# Mixed potential and corrosion current under two Tafel branches: limits and scaling

## Premises and conventions

An electrically isolated metal film dissolves while an oxidant is reduced on an equal area of the same surface. The potential $E$ is uniform, surface concentrations are fixed, and no other reaction carries current. Potentials refer to one common electrode; current densities are positive magnitudes.

The metal couple has reversible potential $E_a$, exchange current density $i_{a0}$ and slope $b_a$; the oxidant couple has $E_c$, $i_{c0}$ and $b_c$. A slope is the potential change that multiplies a branch by $e$. Define

$$\Delta=E_c-E_a>0,\quad s=b_a+b_c,\quad w=\frac{b_a}{s},\quad r=\frac{i_{c0}}{i_{a0}},\quad \eta_a=E-E_a,\quad \eta_c=E_c-E.$$

The Tafel pair is $i_{a0}e^{\eta_a/b_a}$ and $i_{c0}e^{\eta_c/b_c}$. The full model adds the reverse reactions:

$$f_a(\eta)=i_{a0}e^{\eta/b_a}\left(1-e^{-k_a\eta}\right),\qquad f_c(\eta)=i_{c0}e^{\eta/b_c}\left(1-e^{-k_c\eta}\right).$$

Here $k_a=nF/(RT)$ and $k_c=F/(RT)$. This is detailed balance for $n$ electrons per metal atom and one per oxidant ion, with each rate-determining step occurring once per atom or ion. The conditions $k_ab_a>1$ and $k_cb_c>1$ make both functions strictly increasing, so $f_a(\eta_a)=f_c(\Delta-\eta_a)$ has one solution, with $0<\eta_a<\Delta$.

## Results

**Tafel pair.** The mixed potential and corrosion current density are

$$E_{corr}=\frac{b_cE_a+b_aE_c+b_ab_c\ln r}{s},\qquad i_{corr}=i_{a0}\,r^{1-w}e^{\Delta/s}. \tag{1}$$

Equivalently, $i_{corr}=i_{a0}^{\,w}\,i_{c0}^{\,1-w}e^{\Delta/s}$. If all anodic current dissolves metal of molar mass $M$ and density $\rho$, the etch rate is

$$v=\frac{M\,i_{corr}}{nF\rho}. \tag{2}$$

**Large $\Delta$.** With $\varepsilon_a=e^{-k_a\eta_a}$ and $\varepsilon_c=e^{-k_c\eta_c}$ taken at the potential in (1), the full model gives

$$\ln\frac{i}{i_{corr}}=-\left[w\varepsilon_a+(1-w)\varepsilon_c\right]+\text{second order in }\varepsilon_a,\varepsilon_c. \tag{3}$$

**Small $\Delta$.** Let $R_a=1/(i_{a0}k_a)$, $R_c=1/(i_{c0}k_c)$, $R_t=R_a+R_c$, $c_a=1/b_a-k_a/2$ and $c_c=1/b_c-k_c/2$. Then

$$i=\frac{\Delta}{R_t}\left[1+\frac{c_aR_a^2+c_cR_c^2}{R_t^2}\Delta+O(\Delta^2)\right]. \tag{4}$$

**Large and small $i_{c0}$.** At fixed values of the other parameters,

$$i\simeq f_a(\Delta)\left[1-\frac{f_a'(\Delta)}{i_{c0}k_c}\right]\ (i_{c0}\to\infty),\qquad i\simeq f_c(\Delta)\left[1-\frac{f_c'(\Delta)}{i_{a0}k_a}\right]\ (i_{c0}\to0). \tag{5}$$

The first form also holds for $i_{a0}\to0$, and the second for $i_{a0}\to\infty$.

**Slopes in the Tafel pair.** With $\Lambda_a=\Delta/b_c+\ln r$ and $\Lambda_c=\Delta/b_a-\ln r$,

$$\ln\frac{i_{corr}}{i_{a0}}=\frac{\Lambda_a}{1+b_a/b_c},\qquad \ln\frac{i_{corr}}{i_{c0}}=\frac{\Lambda_c}{1+b_c/b_a}. \tag{6}$$

For small $b_a$ the first expression is $\Lambda_a(1-b_a/b_c+\dots)$; for large $b_a$ it is $\Lambda_a(b_c/b_a)(1-b_c/b_a+\dots)$. The second gives the same expansions in $b_c$ after exchange of the labels $a$ and $c$. Each logarithm falls to half its small-slope limit at $b_a=b_c$.

## Dimensional analysis

The Tafel problem contains $i_{corr},i_{a0},i_{c0},\Delta,b_a,b_c$: six quantities in two independent dimensions, current density and potential. Four groups follow, and (1) relates them:

$$\frac{i_{corr}}{i_{a0}}=r^{1-w}e^{\Delta/s}.$$

The full model adds the groups $k_as$ and $k_cs$. Multiplying both exchange currents by one factor multiplies the current by that factor in either model, because the potential at which the branches balance is unchanged.

## Numbers for a model tungsten film in ferric nitrate solution

The temperature is 298 K. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $E_a$, $E_c$ | 0.10 V, 0.70 V |
| $b_a$, $b_c$ | 0.08 V, 0.06 V |
| $i_{a0}$ | 10⁻⁶ A cm⁻² |
| $i_{c0}$ | 10⁻⁵ A cm⁻² |
| $n$ | 6 |
| $\rho$ | 19 g cm⁻³ |

With an atomic mass of 183.84 amu, equations (1) and (2) give the model's values:

- $E_{corr}$ = 0.522 V, with $\eta_a$ = 0.422 V and $\eta_c$ = 0.178 V.
- $i_{corr}$ = 1.95 × 10⁻⁴ A cm⁻².
- $v$ = 0.0326 nm s⁻¹.

The reverse reactions lower the logarithm of the current by 4.2 × 10⁻⁴, according to the leading term of (3). In the Tafel pair, a tenfold increase of $i_{c0}$ multiplies the etch rate by 2.68.

The crossovers are:

| Varied parameter | Crossover | Model value |
|---|---|---|
| $i_{c0}$, lower | $i_{a0}e^{-\Delta/b_c}$ | 4.54 × 10⁻¹¹ A cm⁻² |
| $i_{c0}$, upper | $i_{a0}e^{\Delta/b_a}$ | 0.00181 A cm⁻² |
| $i_{a0}$, lower | $i_{c0}e^{-\Delta/b_a}$ | 5.53 × 10⁻⁹ A cm⁻² |
| $i_{a0}$, upper | $i_{c0}e^{\Delta/b_c}$ | 0.220 A cm⁻² |
| $\Delta$, end of linear regime | $R_t^2/\lvert c_aR_a^2+c_cR_c^2\rvert$ | 0.0243 V |
| $\Delta$, Tafel bound for $r>1$ | $b_a\ln r$ | 0.184 V |
| $b_a$, half logarithm | $b_c$ | 0.06 V |
| $b_a$, Tafel bound for $r>1$ | $\Delta/\ln r$ | 0.261 V |
| $b_c$, half logarithm | $b_a$ | 0.08 V |

The assumed $i_{c0}$ lies between its two crossovers, and $\Delta$ lies above its Tafel bound.

## Proofs

**Tafel solution.** Equal areas and zero external current require equal current densities. Taking logarithms,

$$\frac{\eta_a}{b_a}=\ln r+\frac{\Delta-\eta_a}{b_c}
\quad\Rightarrow\quad
\eta_a=\frac{b_a(\Delta+b_c\ln r)}{s}.$$

Adding $E_a$ gives $E_{corr}$, and inserting $\eta_a$ into the anodic branch gives $i_{corr}$. Division of numerator and denominator in $\ln(i_{corr}/i_{a0})=(\Delta+b_c\ln r)/s$ by $b_c$ gives the first part of (6); exchange of labels gives the second. Equation (2) follows because a charge $nF$ removes one mole, of volume $M/\rho$.

**Reverse reactions.** Let the full solution lie at $E_{corr}+\delta$. To first order, the logarithms of the two net currents balance when

$$\frac{\delta}{b_a}-\varepsilon_a=-\frac{\delta}{b_c}-\varepsilon_c
\quad\Rightarrow\quad
\delta=\frac{b_ab_c}{s}(\varepsilon_a-\varepsilon_c).$$

The logarithm of the current changes by $\delta/b_a-\varepsilon_a$, which is (3). Both $\eta_a$ and $\eta_c=b_c(\Delta-b_a\ln r)/s$ grow linearly with $\Delta$, so the correction vanishes as $\Delta\to\infty$.

**Linear regime.** Expansion gives $f_a(\eta)=(\eta+c_a\eta^2+\dots)/R_a$. Inversion gives $\eta_a=R_ai-c_aR_a^2i^2+\dots$, and likewise for $\eta_c$. Their sum is

$$\Delta=R_ti-(c_aR_a^2+c_cR_c^2)i^2+\dots$$

Solving for $i$ gives (4). The end of the linear regime is defined by equal magnitudes of the first two terms in (4).

**Extreme exchange currents.** For $i_{c0}\to\infty$, a finite current requires $\eta_c\to0$, hence $\eta_c\simeq f_a(\Delta)/(i_{c0}k_c)$. Inserting this into $i=f_a(\Delta-\eta_c)\simeq f_a(\Delta)-f_a'(\Delta)\eta_c$ gives the first part of (5). For $i_{c0}\to0$, the roles are exchanged: $\eta_a\simeq f_c(\Delta)/(i_{a0}k_a)$. The limits in $i_{a0}$ follow from the common scaling of both exchange currents.

**Crossovers.** Set the factors $1-e^{-k_a\Delta}$ and $1-e^{-k_c\Delta}$ to their large-$\Delta$ limit, 1. The limiting currents in (5) become $i_{a0}e^{\Delta/b_a}$ and $i_{c0}e^{\Delta/b_c}$. Equating each with $i_{corr}$ gives

$$r=e^{\Delta/b_a}\quad(\eta_c=0),\qquad r=e^{-\Delta/b_c}\quad(\eta_a=0),$$

where the overpotentials are those of the Tafel pair. Solving these equations for $i_{c0}$ or $i_{a0}$ gives the first four crossovers. For $r>1$, solving the first for $\Delta$ or $b_a$ gives the Tafel bounds. With $\Delta$ below its bound or $b_a$ above its bound, the Tafel pair has $\eta_c<0$, which contradicts the full model's $0<\eta_a<\Delta$. For $r>1$ there is no such bound on $b_c$, since $\eta_a>0$ and the sign of $\eta_c$ is independent of $b_c$.

Equating each limiting current with $i_{corr}$ gives the two crossovers in $i_{c0}$, plotted here with the full model, the Tafel pair and the smaller of the two limiting currents, at fixed $T$ = 298 K, $n$ = 6, $i_{a0}$ = 10⁻⁶ A cm⁻², $\Delta$ = 0.60 V, $b_a$ = 0.08 V and $b_c$ = 0.06 V. Well between the crossovers the full model follows the Tafel pair; well outside them it follows the limiting current, while the Tafel pair lies too high.

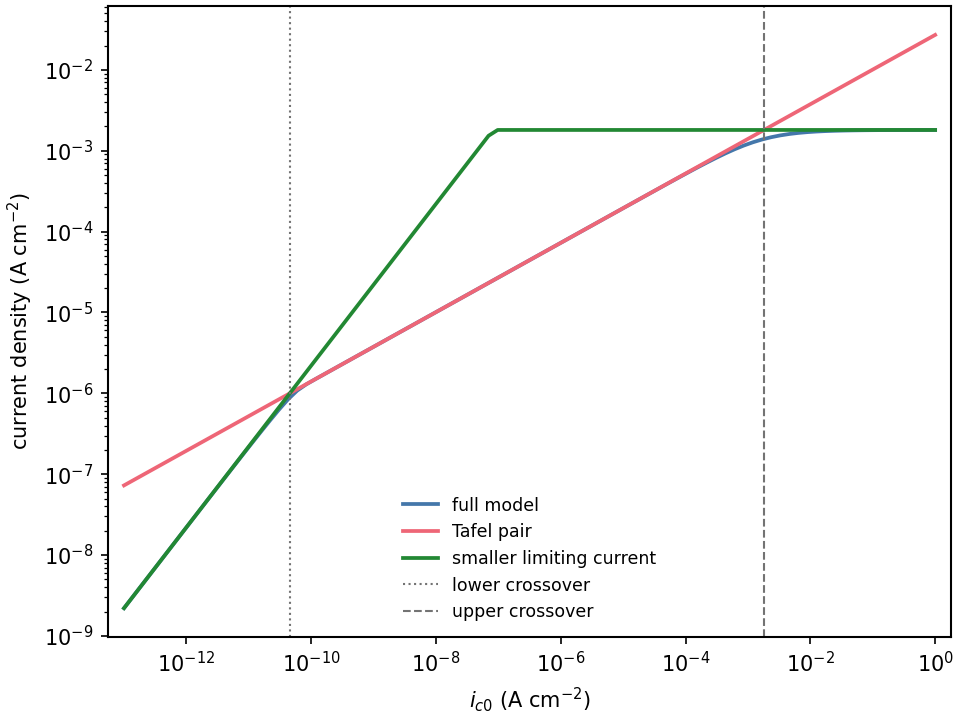

